# Band-bending ceiling on Cl anions on n-type silicon

## What I want to show

I count singly charged Cl anions on n-type silicon when ionised donors alone supply the compensating charge. The claim to test is that their number per area cannot exceed

$$N_s=\sqrt{\frac{2\varepsilon N_D V_b}{q}},$$

where $N_D$ is the donor density and $V_b$ is the largest band bending that charge transfer can sustain. My plan is to solve in closed form a small model that reaches this value, and then to prove the bound for a general depletion layer.

Conventions: SI units, $q>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity. Depth $x$ runs from the surface at $x=0$ into the silicon. The bending $V$ is the electrostatic potential deep in the bulk minus that at the surface, so $V>0$ means that electron energies rise towards the surface. All charge is laterally uniform, the anions lie at $x=0$, the whole structure is neutral, and there is no field outside it.

The setting has $N_D=$ 10¹⁸ cm$^{-3}$ and $V_b=$ 0.6 V. I take $\varepsilon_r=$ 11.7 (300 K, compiled value, Ioffe Institute) as a fixed parameter.

## Two donor sheets and one adsorbate level

I cut the silicon next to the surface into two slabs of thickness $d$. I gather the donors of each slab into a sheet at its middle:

$$x_1=\tfrac12 d,\qquad x_2=\tfrac32 d,\qquad \sigma=N_D d,$$

where $\sigma$ is the number of donors per area in one sheet. A fraction $f_1$ of the first sheet and a fraction $f_2$ of the second are ionised, with $0\le f_j\le1$. Each ionised donor has given its electron to one adsorbed Cl. The anion density is therefore

$$N=\sigma F,\qquad F=f_1+f_2 .$$

Each adsorbed Cl has one acceptor level. At flat bands, moving an electron from a neutral donor to this level gains the energy $\Delta$. There are more adsorbates than transferred electrons, and I look for the ground state.

Why two sheets? One sheet gives a single fully ionised state besides the uncharged one. Those two points fit a straight line as well as a square root. A second sheet supplies the point that separates the two laws.

### Field and bending

Gauss's law gives the field at depth $x$ from the donor charge that lies deeper:

$$E(x)=-\frac{q\sigma}{\varepsilon}\sum_{x_j>x} f_j .$$

Integrating $-E$ from the surface into the bulk gives

$$V=\frac{q\sigma}{\varepsilon}\left(f_1x_1+f_2x_2\right)=v\,(f_1+3f_2),\qquad v=\frac{qN_Dd^2}{2\varepsilon}.$$

The bending is the first moment of the donor charge. An electron taken from the second sheet costs three times as much bending as one from the first.

### Energy

The magnitude of the field is $q\sigma F/\varepsilon$ over the first length $d/2$ and $q\sigma f_2/\varepsilon$ over the next length $d$. Adding the field energy $\tfrac12\varepsilon\int E^2dx$ to the transfer energy, I get per area

$$\frac{U}{\sigma}=-\Delta F+qv\left(\tfrac12F^2+f_2^2\right).$$

With $\delta=\Delta/(qv)$ the two slopes are

$$\frac{1}{\sigma qv}\frac{\partial U}{\partial f_1}=F-\delta,\qquad
\frac{1}{\sigma qv}\frac{\partial U}{\partial f_2}=f_1+3f_2-\delta .$$

The quadratic part is a sum of two squares that vanishes when $f_1=f_2=0$ and at no other point. So $U$ is strictly convex, and a point that satisfies the slope conditions within the limits $0\le f_j\le1$ is the unique minimum.

### Solution

The first slope is never larger than the second, so the first sheet empties first. There are three ranges.

- For $0\le\delta\le1$: $f_1=\delta$ and $f_2=0$, hence $F=\delta$.
- For $1\le\delta\le4$: $f_1=1$ and $f_2=(\delta-1)/3$, hence $F=(\delta+2)/3$.
- For $\delta\ge4$: both sheets are fully ionised, and $F=2$.

In the first two ranges $f_1+3f_2=\delta$, which means $qV=\Delta$. This identifies $V_b$: transfer continues until the bending has used up the energy gain, so $V_b=\Delta/q$. In the third range the two-sheet model has run out of donors, and the bending stays at $4v$.

## Comparison with the square root

In the model's units the claimed ceiling is

$$\frac{N_s}{\sigma}=\frac{1}{N_Dd}\sqrt{\frac{2\varepsilon N_DV_b}{q}}=\sqrt{\frac{V_b}{v}}=\sqrt\delta .$$

I write $s=\sqrt\delta$ and subtract the model's $F$:

$$s-F=s(1-s)\quad(0\le s\le1),\qquad s-F=\tfrac13(s-1)(2-s)\quad(1\le s\le2).$$

Both differences are non-negative. The model lies on or below the ceiling and touches it at $\delta=0$, $1$ and $4$, where each sheet is either neutral or fully ionised. From $\delta=1$ to $\delta=4$ the anion density doubles while the bending grows fourfold.

The plot below shows the model's $F=N/\sigma$ and the ceiling $\sqrt\delta$ against the scaled energy gain $\delta$, with $N_D$ and $d$ held fixed. The model follows two straight chords under the square root, with a kink at $\delta=1$ where the first sheet is fully ionised and the second begins to empty.

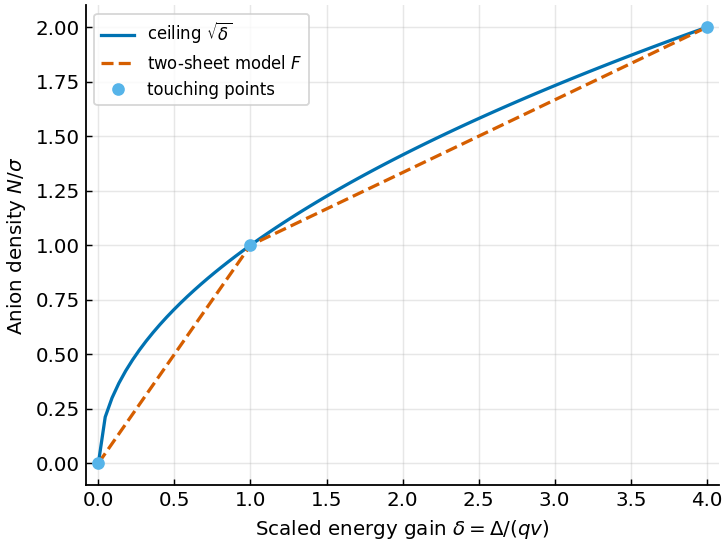

The thickness $d$ drops out at the last touching point. There $N=2N_Dd$ and $V_b=4v=2qN_Dd^2/\varepsilon$, so

$$N^2=4N_D^2d^2=\frac{2\varepsilon N_DV_b}{q}.$$

This is the claimed result, reached without an approximation inside the model.

## Numbers

I choose $d$ so that both sheets are just emptied at 0.6 V. This requires $v=V_b/4=$ 0.150 V and $d=$ 13.9 nm. Each sheet then holds 1.39 × 10¹² donors per cm$^2$. With this $d$ held fixed, I vary the energy gain:

| $\delta$ | bending (V) | model $N$ (cm$^{-2}$) | ceiling (cm$^{-2}$) |
|---|---|---|---|
| $1/4$ | 0.0375 | 3.48 × 10¹¹ | 6.96 × 10¹¹ |
| $1$ | 0.150 | 1.39 × 10¹² | 1.39 × 10¹² |
| $9/4$ | 0.338 | 1.97 × 10¹² | 2.09 × 10¹² |
| $4$ | 0.600 | 2.79 × 10¹² | 2.79 × 10¹² |

The last row is the setting. The ceiling is $N_s=$ 2.79 × 10¹² cm$^{-2}$, and the two slabs together are 27.9 nm thick.

## More sheets

I now let the sheets continue into the bulk at $x_j=(j-\tfrac12)d$. The slope of the energy with respect to the charge of a sheet is $-\Delta$ plus $q$ times the potential of that sheet relative to the surface. The potential does not fall with depth, so the sheets again empty in order.

When $M$ sheets are fully ionised and the next one has the fraction $f$,

$$\frac{V}{v}=\sum_{j=1}^{M}(2j-1)+(2M+1)f=M^2+(2M+1)f,\qquad F=M+f .$$

Setting $V/v=s^2$ and eliminating $f$ gives

$$s-F=\frac{(s-M)(M+1-s)}{2M+1},\qquad M\le s\le M+1 .$$

The two-sheet differences are the cases $M=0$ and $M=1$. The right side is non-negative and at most $1/[4(2M+1)]$. In anion density the shortfall is thus at most $N_Dd/4$, and it vanishes as $d\to0$ at fixed $N_D$ and $V_b$. The square root is then reached at every bending.

## The bound for a general depletion layer

The sheets assumed a ground state. For the bound itself I can drop that. Let $n(x)$ be the net positive charge density divided by $q$, with

$$0\le n(x)\le N_D,\qquad \int_0^\infty n\,dx=N,\qquad V=\frac q\varepsilon\int_0^\infty x\,n\,dx .$$

The upper limit on $n$ expresses that there are no holes. Partly ionised donors and an electron tail at the edge of the layer are allowed as long as $n$ stays non-negative.

I compare $n$ with a box $b(x)$ that equals $N_D$ for $x<w$ and zero beyond, where $w=N/N_D$. Both contain the same total charge, so I may subtract $w$ from $x$ in the difference of their first moments:

$$\int_0^\infty x\,n\,dx-\frac{N_Dw^2}{2}=\int_0^\infty (x-w)\,[\,n(x)-b(x)\,]\,dx .$$

For $x<w$ both factors on the right are non-positive. For $x>w$ both are non-negative. The integral is therefore non-negative, and

$$V\ge\frac{qN^2}{2\varepsilon N_D}\quad\Longrightarrow\quad N\le\sqrt{\frac{2\varepsilon N_DV}{q}}\le N_s\quad\text{for }V\le V_b .$$

Equality with $N_s$ requires the fully ionised box and $V=V_b$. As a trial of the inequality I take $n=N_De^{-x/L}$. It has $N=N_DL$ and $V=qN_DL^2/\varepsilon$, which is twice the smallest bending that this $N$ permits.

The sheet model fits into this statement. Spreading the charge of a sheet evenly over its own slab changes neither $N$ nor the first moment, and the resulting density $f_jN_D$ respects the upper limit. At a touching point the spread charge is the box itself.

## Are holes absent at this bending?

I assume a donor level $E_d=$ 0.05 eV below the conduction edge and take the gap $E_g=$ 1.12 eV (300 K, compiled value, Wing 2021). Moving an electron from the valence edge at the surface to an ionised donor at the far edge of the depletion layer costs $E_g-E_d-qV$. Moving it to an empty adsorbate level costs $E_g-E_d-\Delta$, which is the same when $qV=\Delta$.

At $V=V_b$ the cost is 0.470 eV. It is positive, so the ground state of the model has no holes. The cost vanishes at $V_h=(E_g-E_d)/q=$ 1.07 V. With this bending in place of $V_b$, the ceiling would be 3.72 × 10¹² cm$^{-2}$.

## What this means for a Cl layer

I assume a surface with 7 × 10¹⁴ adsorption sites per cm$^2$ and call one Cl per site a monolayer. For this model surface

$$\frac{N_s}{N_{\rm site}}=\text{0.398}\ \%.$$

Even the bending $V_h$ gives 0.531 %, still below 1 % of a monolayer.

The ceiling grows as $\sqrt{N_D}$. At the same $V_b$ it would reach 1 % of a monolayer at $N_D=$ 6.32 × 10¹⁸ cm$^{-3}$, which is above the doping of the setting. Every lower doping keeps it below 1 %.

To get from charge to bonding I need one more premise: an adsorbed Cl that is not an anion belongs to a neutral, covalently bonded Si–Cl unit. A dipole inside such a unit does not count towards $N$, because its charges cancel within the unit. If $N_{\rm Cl}\ge N_s$ atoms are adsorbed per area, the covalent share is then at least

$$1-\frac{N_s}{N_{\rm Cl}} .$$

It exceeds one half once $N_{\rm Cl}>2N_s$, which here means a coverage above 0.796 % of a monolayer. For a full monolayer the covalent share is at least 99.6 %. The conclusion that most of the adsorbed Cl is covalent thus rests on the coverage as well as on the ceiling.